# Choosing a splitting parameter you can afford

Here is the job. We have 14 electrons in a cubic box of side $L = 3.885$ Å, repeated periodically, with a uniform positive background: a model electron gas. Each electron interacts with its own copies and with the background. Half of that interaction energy, $\xi/2$, goes into the total energy for every electron. We want it to within 1 meV, with as few plane waves as possible.

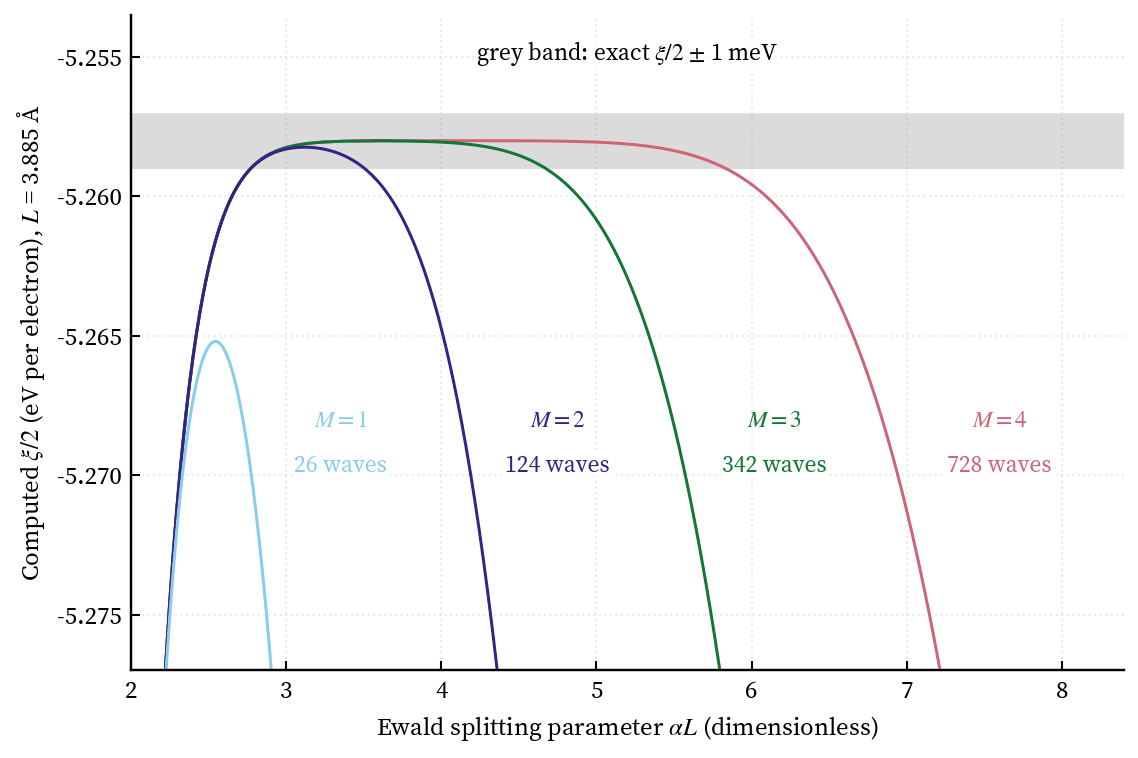

The Ewald method splits the Coulomb potential in two. A short-range part, $\operatorname{erfc}(\alpha r)/r$, is summed over the copies. The smooth rest is summed over plane waves, each labelled by three integers running from $-M$ to $M$. The parameter $\alpha$ sets the division of labour: the larger it is, the shorter the short-range part, and the more waves the smooth part needs.

With both sums complete, $\alpha$ would have no effect, and we'd see one horizontal line. These curves bend because the program economises twice. It stops the waves at $M$, and it skips the sum over copies altogether.

## Two cliffs

Start on the left, where the curves climb together. More waves don't help here, so the loss must come from the skipped copies. Let's test that. The nearest six copies sit at distance $L$. With $e^2/4\pi\epsilon_0 = 14.40$ eV Å, they should contribute

$$\frac12\cdot 6\cdot\frac{14.40\ \text{eV Å}}{3.885\ \text{Å}}\,\operatorname{erfc}(\alpha L)\approx 11.1\ \text{eV}\times\operatorname{erfc}(\alpha L).$$

At $\alpha L = 2.5$, $\operatorname{erfc}$ is $4.07\times10^{-4}$, so we expect to lose 4.5 meV. Go to 2.5 on the axis and measure from the dark blue curve up to the middle of the grey band. Six copies account for the gap.

Now the right-hand cliffs, where the colours separate. Read off where dark blue drops out of the bottom of the band, and divide by 3. Do the same for green and divide by 4, then for salmon and divide by 5. You get nearly the same number each time, a little below 1.2.

The divisor is $M+1$, the label of the first wave left out along an axis. A wave with integers $\mathbf n$ carries the damping factor $e^{-\pi^2 n^2/(\alpha L)^2}$, which depends only on the ratio $n/\alpha L$. Push the cutoff out, and the cliff moves out almost in proportion.

So we can predict light blue, $M=1$. Its right-hand limit should be twice our number, below 2.4. But no curve enters the band until about 2.8. The exit comes before the entrance, so there is no usable setting, and indeed the light blue curve never reaches the grey.

## Making the choice

Notice which side of the band's centre the curves stay on. Everything the program skips is positive: each copy contributes a positive $\operatorname{erfc}$ term, each missing wave a positive exponential. The computed value therefore always lies below the exact one. For a given $M$, the best $\alpha$ is simply the one that gives the highest result, and you can find it without knowing the exact answer.

But a summit tells you only that you've done the best you can with that $M$. Light blue has a perfectly smooth summit, where a small change in $\alpha$ changes almost nothing, and it is still 7 meV too low. At that point the two losses respond oppositely to $\alpha$, so their changes cancel. The losses themselves add. To judge convergence, raise $M$ as well and see whether the summit rises.

For our job, then, take $M=2$, with 124 waves. Put $\alpha L$ at the top of the dark blue curve, read the value below it, and divide by 3.885 Å. You should get $\alpha\approx0.8$ Å$^{-1}$. If you later change the box, keep $\alpha L$ and recalculate $\alpha$.

Now change the purpose. Suppose the same $\alpha$ must also serve for the energies between *different* electrons, with only the nearest copy of each partner kept in the short-range sum. An electron's own copies are never closer than $L$. A skipped copy of another electron can be as close as $L/2$. To make $\operatorname{erfc}(\alpha r)$ as small at half the distance, we must double the entrance value, from 2.8 to about 5.6.

Go to 5.6 on the axis and look up. One colour is still inside the band, and its label gives your new starting value for $M$. The price is printed there too: nearly six times as many waves as before. The margin is thin, since that curve leaves the band soon afterwards, and the figure tests only $\xi/2$. So before a long run, test the pair energies in two steps. Raise $M$ to 5 at the same $\alpha$: any change comes from missing waves. Then keep $M=5$ and raise $\alpha L$ to about 6.5, still short of the new cliff near 7. That shrinks whatever the skipped copies contribute, so a change now points to them. You want the energies to hold still both times.

If that many waves cost too much, go back to a smaller $\alpha$ and include more copies in the short-range sum. That moves the left-hand cliff, the one that extra waves could never move.